Dear colleague,

When you feed an evaporation source with an alloy rod, the composition of the vapour approaches that of the rod, while the molten pool moves to the composition needed to produce such a vapour. Take a pool of $N$ moles fed at $F$ moles per second, and a dilute solute whose mole fraction in the vapour is $K$ times that in the liquid. I shall show that the approach is exponential, with time constant $N/(FK)$, and that the pool tends to the feed fraction divided by $K$. I shall also derive what "dilute" has to mean here: it is a condition on the pool, and a dilute rod does not guarantee it.

## Premises

The alloy has two components, a solvent (index 1) and a solute (index 2). All compositions are mole fractions of the solute: $x_f$ in the rod, $x(t)$ in the pool, and $y(t)$ in the stream of atoms that leaves the pool. Thus $y$ is a ratio of fluxes. The run starts at $t=0$ with $x=x_0$ and $y=y_0$.

1. The pool is a single, well-mixed liquid. Its surface has the same composition $x$ as its interior.
2. The rod melts into the pool at a constant rate $F>0$ with a constant composition $x_f$. Matter enters by this path, leaves by evaporation, and takes no other path: there is no spitting, no reaction with the crucible and no diffusion back into the rod.
3. The amount $N$ of liquid is constant. The source is regulated to this end through its evaporating area, at a fixed and uniform surface temperature $T$.
4. Both components evaporate as single atoms into a vacuum, and none return. The outgoing flux of each is set by the state of the liquid, whatever vapour stands above it, and the evaporation coefficients are constants. The equilibrium vapour is an ideal gas. Over the compositions that the pool passes through, the solvent obeys Raoult's law and the solute obeys Henry's law.
5. The pool is dilute enough throughout the run for $y$ to be taken as proportional to $x$.

I use premises 1 to 4 to obtain the relation between $y$ and $x$ and the balance of the pool. Premise 5 then makes the balance linear. Afterwards I solve the problem again without premise 5, to bound the error that it introduces.

## The enrichment factor

Consider first the liquid in equilibrium with its vapour. Species $i$, of atomic mass $m_i$ and partial pressure $p_i$, has the number density $p_i/k_BT$ in the gas. Averaging the velocity component $v$ towards the surface over the Maxwell distribution gives the number of atoms that arrive per unit area and time:

$$\frac{p_i}{k_BT}\int_0^\infty v\,\sqrt{\frac{m_i}{2\pi k_BT}}\;e^{-m_iv^2/2k_BT}\,dv=\frac{p_i}{\sqrt{2\pi m_ik_BT}}.$$

A fraction $a_i$ of them condenses, and in equilibrium an equal number evaporates; $a_i$ is the evaporation coefficient. By premise 4 the outgoing flux stays the same when the vapour is pumped away. This gives the Hertz–Knudsen law,

$$j_i=\frac{a_i\,p_i}{\sqrt{2\pi m_ik_BT}},\tag{1}$$

in which $p_i$ is the equilibrium partial pressure over a liquid of composition $x$.

Raoult's law reads $p_1=(1-x)\,p^\circ$, where $p^\circ$ is the vapour pressure of the pure liquid solvent. Henry's law reads $p_2=Hx$, where $H$ is the Henry constant on the mole-fraction scale. Let $j^\circ=a_1p^\circ/\sqrt{2\pi m_1k_BT}$ be the flux from the pure solvent. Equation (1) then becomes

$$j_1=(1-x)\,j^\circ,\qquad j_2=Kx\,j^\circ,\qquad K=\frac{a_2}{a_1}\,\frac{H}{p^\circ}\sqrt{\frac{m_1}{m_2}}.\tag{2}$$

At fixed temperature every factor in $K$ is constant, so $K$ is a fixed positive number. The solute fraction of the outgoing stream is $j_2/(j_1+j_2)$, or

$$y=\frac{Kx}{1+(K-1)x}.\tag{3}$$

For $0<x<1$ the vapour is richer in solute than the liquid if $K>1$, and poorer if $K<1$. Equation (3) can be written as $Kx/y=1+(K-1)x$, so the product $Kx$ differs from $y$ by the relative amount $(K-1)x$. Premise 5 therefore has the quantitative form

$$y=Kx\qquad\text{for}\qquad |K-1|\,x\ll1.\tag{4}$$

In this limit $K$ is the vapour-to-liquid enrichment $y/x$.

## The balance of the pool

Let $E$ be the total evaporation rate in moles per second. By premise 2, the total amount of liquid and the amount $Nx$ of solute in it change according to

$$\frac{dN}{dt}=F-E,\qquad \frac{d(Nx)}{dt}=Fx_f-Ey.$$

Premise 1 has entered here: the $x$ that measures the solute content of the whole pool is the same $x$ that fixes $y$ at the surface.

Premise 3 sets $dN/dt=0$, and hence $E=F$. For an evaporating area $S$, equation (2) gives $E=Sj^\circ[1+(K-1)x]/N_A$, with $N_A$ the Avogadro constant. The regulation must therefore keep $S\,[1+(K-1)x]$ constant, and under condition (4) this calls for a small relative change of area. With $E=F$ and constant $N$, the solute balance reduces to

$$N\frac{dx}{dt}=F\,(x_f-y).\tag{5}$$

The pool composition is stationary if and only if $y=x_f$. This conclusion makes no use of the relation between $y$ and $x$. It expresses conservation of the solute: a pool that neither gains nor loses solute passes on what it receives. The evaporation law decides which pool composition produces this vapour, and how fast the pool gets there.

## Relaxation of a dilute pool

Insert $y=Kx$ into equation (5) and divide by $N$:

$$\frac{dx}{dt}+\frac{x}{\tau}=\frac{F x_f}{N},\qquad \tau=\frac{N}{FK}.\tag{6}$$

Multiplication by $e^{t/\tau}$ turns the left side into the derivative of $x\,e^{t/\tau}$. Integration from $0$ to $t$ then gives

$$x\,e^{t/\tau}-x_0=\frac{Fx_f\,\tau}{N}\left(e^{t/\tau}-1\right).$$

Since $F\tau/N=1/K$, the pool and the vapour follow

$$x(t)=\frac{x_f}{K}+\left(x_0-\frac{x_f}{K}\right)e^{-t/\tau},\tag{7}$$

$$y(t)=x_f+(Kx_0-x_f)\,e^{-t/\tau}.\tag{8}$$

These two equations are the result. **The pool relaxes with the time constant $\tau=N/(FK)$ to the fraction $x_\infty=x_f/K$, and the vapour relaxes with the same time constant to the feed fraction $x_f$.** The limit does not depend on $x_0$. The approach is asymptotic: in each interval $\tau$ the remaining difference shrinks by the factor $e$.

You can see why $K$ appears in $\tau$ by following one solute atom. The pool holds $Nx$ moles of solute and loses $FKx$ moles of it per second. In a well-mixed pool each solute atom has the same chance of leaving, so its escape probability per unit time is $FKx/(Nx)=1/\tau$. It is still in the pool after a time $t$ with probability $e^{-t/\tau}$, and its mean stay is

$$\int_0^\infty t\,\frac{e^{-t/\tau}}{\tau}\,dt=\tau.$$

The relaxation time is thus the mean residence time of the solute. It exceeds the turnover time $N/F$ of the pool when $K<1$ and falls short of it when $K>1$.

## Consequences for running the source

**Starting from rod material.** If you melt the first pool from the rod itself, then $x_0=x_f$, and equation (8) gives

$$\frac{y(t)}{x_f}=1-(1-K)\,e^{-t/\tau}.\tag{9}$$

The first vapour has the fraction $Kx_f$. Suppose that you require $|y-x_f|\le\varepsilon x_f$, with a tolerance $\varepsilon<|1-K|$. Setting $|1-K|\,e^{-t/\tau}=\varepsilon$ gives the waiting time and the amount of rod consumed during it:

$$t_\varepsilon=\frac{N}{FK}\ln\frac{|1-K|}{\varepsilon},\qquad Ft_\varepsilon=\frac{N}{K}\ln\frac{|1-K|}{\varepsilon}.\tag{10}$$

At given $K$ and $N$, a faster feed shortens the wait and leaves the consumption unchanged. A smaller pool reduces both in proportion.

**The solute missing from the vapour.** Integrating the difference between the solute fed and the solute evaporated, with equation (8), gives

$$\int_0^\infty F\,(x_f-y)\,dt=F\tau\,(x_f-Kx_0)=N\,(x_\infty-x_0).\tag{11}$$

The right side is the change in the solute content of the pool. For $K<1$ and $x_0=x_f$, the transient is the period in which the pool collects this extra solute from the rod. If you supply it beforehand, by charging the crucible with $x_0=x_f/K$, the coefficient of the exponential in equations (7) and (8) vanishes. The vapour then has the feed composition from the start.

**The composition of a film.** Assume in addition that solvent and solute atoms leaving the pool end up in the film with one and the same constant probability. Because $E$ is constant, the mean solute fraction of a film grown from $t_1$ to $t_1+\Delta$ is then the time average of $y$:

$$\bar y(t_1)=\frac1\Delta\int_{t_1}^{t_1+\Delta}y\,dt=x_f+(Kx_0-x_f)\,\frac{\tau}{\Delta}\left(1-e^{-\Delta/\tau}\right)e^{-t_1/\tau}.\tag{12}$$

For two films of equal duration, begun at $t_1$ and $t_2$ during the transient, the deviations from $x_f$ differ by their last exponential factor alone. Their ratio yields

$$\tau=\frac{t_2-t_1}{\ln\dfrac{\bar y(t_1)-x_f}{\bar y(t_2)-x_f}}.\tag{13}$$

You can therefore obtain $\tau$ from two film analyses and the rod composition, without knowing $x_0$. With $N$ and $F$ known, $K=N/(F\tau)$ follows.

## How dilute the pool must be

I now drop premise 5 and keep the full relation (3). Define

$$c=\frac{1-K}{K},\qquad \delta=c\,x_f.$$

Solving equation (3) for $x$ and differentiating gives

$$x=\frac{y}{K(1+cy)},\qquad \frac{dx}{dy}=\frac{1}{K(1+cy)^2}.\tag{14}$$

Since $c>-1$, the factor $1+cy$ is positive for $0\le y\le1$, and $x$ increases with $y$. Writing $dx/dt=(dx/dy)\,dy/dt$ in equation (5) produces an equation for the vapour alone, with $\tau$ still standing for $N/(FK)$:

$$\tau\frac{dy}{dt}=(1+cy)^2\,(x_f-y).\tag{15}$$

The stationary vapour is again $y=x_f$. Equation (14) gives the corresponding pool fraction $x_*$. Close to the stationary state the factor $(1+cy)^2$ tends to $(1+\delta)^2$, which gives the time constant $\tau_*$ of the final approach:

$$x_*=\frac{x_f/K}{1+\delta},\qquad \tau_*=\frac{\tau}{(1+\delta)^2}.\tag{16}$$

The whole transient follows by separating the variables in equation (15). The partial fractions are

$$\frac{1}{(1+cy)^2(x_f-y)}=\frac{1}{(1+\delta)^2}\left[\frac{1}{x_f-y}+\frac{c}{1+cy}\right]+\frac{c}{(1+\delta)(1+cy)^2}.$$

Integrating term by term from $y_0$ to $y$, we find

$$\frac{t}{\tau}=\frac{1}{(1+\delta)^2}\ln\frac{(x_f-y_0)(1+cy)}{(x_f-y)(1+cy_0)}+\frac{1}{1+\delta}\left[\frac{1}{1+cy_0}-\frac{1}{1+cy}\right].\tag{17}$$

When $cy$, $cy_0$ and $\delta$ tend to zero, this becomes $t=\tau\Lambda$ with $\Lambda=\ln[(x_f-y_0)/(x_f-y)]$, which is the exponential law (8).

Equation (15) also bounds the error of that law. Its right side has the sign of $x_f-y$, and by the uniqueness theorem for differential equations no other solution crosses the constant solution $y=x_f$. Hence $y$ moves monotonically from $y_0$ towards $x_f$, and $(1+cy)^2$ stays between its values at these two ends. Equation (15) is equivalent to $d\Lambda/dt=(1+cy)^2/\tau$, so the time needed to reach a given $y$ lies between

$$\frac{\tau\Lambda}{(1+cy_0)^2}\qquad\text{and}\qquad\frac{\tau\Lambda}{(1+\delta)^2}.\tag{18}$$

The exponential law $t=\tau\Lambda$, started from the $y_0$ of equation (3), therefore gives this time with a small relative error when $|cy_0|\ll1$ and $|\delta|\ll1$. Equation (3) implies $(1+cy)[1+(K-1)x]=1$, so these are condition (4) applied at the start and at the end of the run. The starting value $Kx_0$ of equation (8) then differs from $y_0$ by the small relative amount $(K-1)x_0$. Equations (7) and (8) for the compositions thus hold under premises 1 to 4 together with

$$|K-1|\,x_0\ll1,\qquad \frac{|1-K|}{K}\,x_f\ll1.\tag{19}$$

For $K>1$ we have $|\delta|<x_f$, and a dilute rod satisfies the second condition. For $K\ll1$ the second condition reads $x_f\ll K$: the feed fraction must be small compared with the enrichment factor, which is a stronger demand than being small compared with one.

## Dilute silicon in an aluminium feed

Take a model source with aluminium as solvent and silicon as solute, with atomic masses of 26.98 amu and 28.09 amu. I assume a pressure ratio $H/p^\circ$ of 0.01 and a ratio $a_2/a_1$ of evaporation coefficients of 1. Both are assumed parameters, so the figures below belong to the model and are not data on the real melt. Let the pool hold 0.2 mol, let the feed rate be 0.001 mol/s, and let the rod contain 0.020 atomic percent of silicon. The first pool is melted from the rod.

Equation (2) gives an enrichment $K$ of 0.00980. The turnover time $N/F$ is 200 s, whereas the relaxation time $\tau$ is 5.67 hours, longer by a factor of 102. The pool tends to $x_f/K$, which is 2.04 atomic percent of silicon. The two quantities that conditions (19) require to be small are 1.98 × 10⁻⁴ at the start and 0.0202 at the end.

The table follows the transient. Its third and fourth columns come from equations (7) and (9). The last comes from solving equation (17) for $y$, with $y_0$ taken from equation (3).

| $t/\tau$ | $t$ (hours) | Pool $x$ (atomic percent) | $y/x_f$, dilute law | $y/x_f$, equation (17) |
|---|---|---|---|---|
| 0 | 0 | 0.0200 | 0.00980 | 0.00980 |
| 1 | 5.67 | 1.30 | 0.636 | 0.641 |
| 2 | 11.3 | 1.77 | 0.866 | 0.872 |
| 3 | 17.0 | 1.94 | 0.951 | 0.955 |
| 5 | 28.3 | 2.03 | 0.993 | 0.994 |

By equation (12), a film grown during the first 600 s contains 2.42 percent of the silicon fraction of the rod. To bring the vapour within 5 percent of the feed fraction, equation (10) requires a wait of 16.9 hours. In that time you consume 60.9 mol of rod, or 1.64 kg.

Without the dilute approximation, equation (16) gives a final pool fraction of 2.00 atomic percent and a final time constant of 5.45 hours. Equation (17) gives a wait of 16.5 hours, which lies between the bounds (18) of 16.3 and 16.9 hours and is shorter than the dilute value by 2.7 percent.

Only a narrow gap separates the full solution (17) from the dilute law (9) for our rod with 0.020 atomic percent of silicon, as you can see in the plot of $y/x_f$ against $t/\tau$. The other two curves belong to richer rods, with the same $K$ of 0.00980 and again with $x_0=x_f$, and they enter the tolerance of 5 percent markedly sooner. The richest rod is still dilute, but its $x_f$ is comparable with $K$, and the exponential law fails for it.

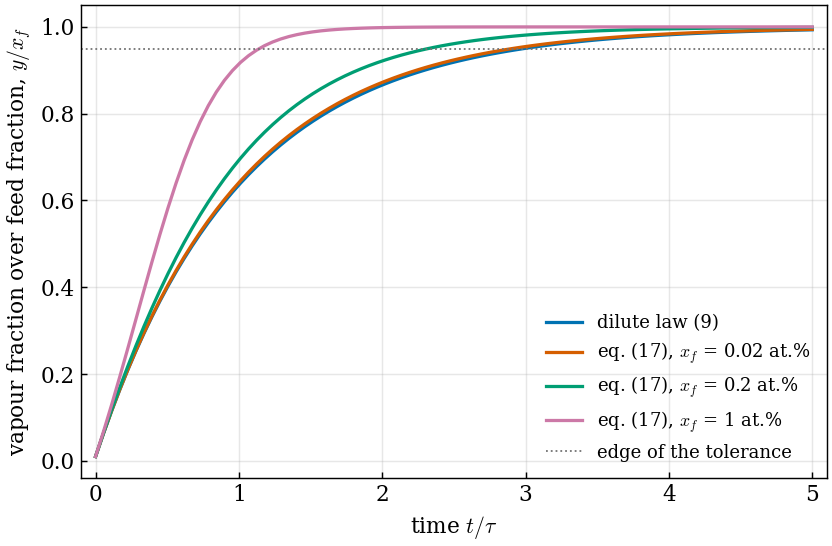

You can avoid this wait by making up the first pool with the fraction $x_f/K$, which takes 0.115 g of silicon in the 0.2 mol of liquid. By the full relation (3) the first vapour then has the fraction $x_f/(1-\delta)$. This is 2.1 percent above the feed fraction and inside the tolerance, and since $y$ moves monotonically towards $x_f$, the vapour stays inside the tolerance for the rest of the run.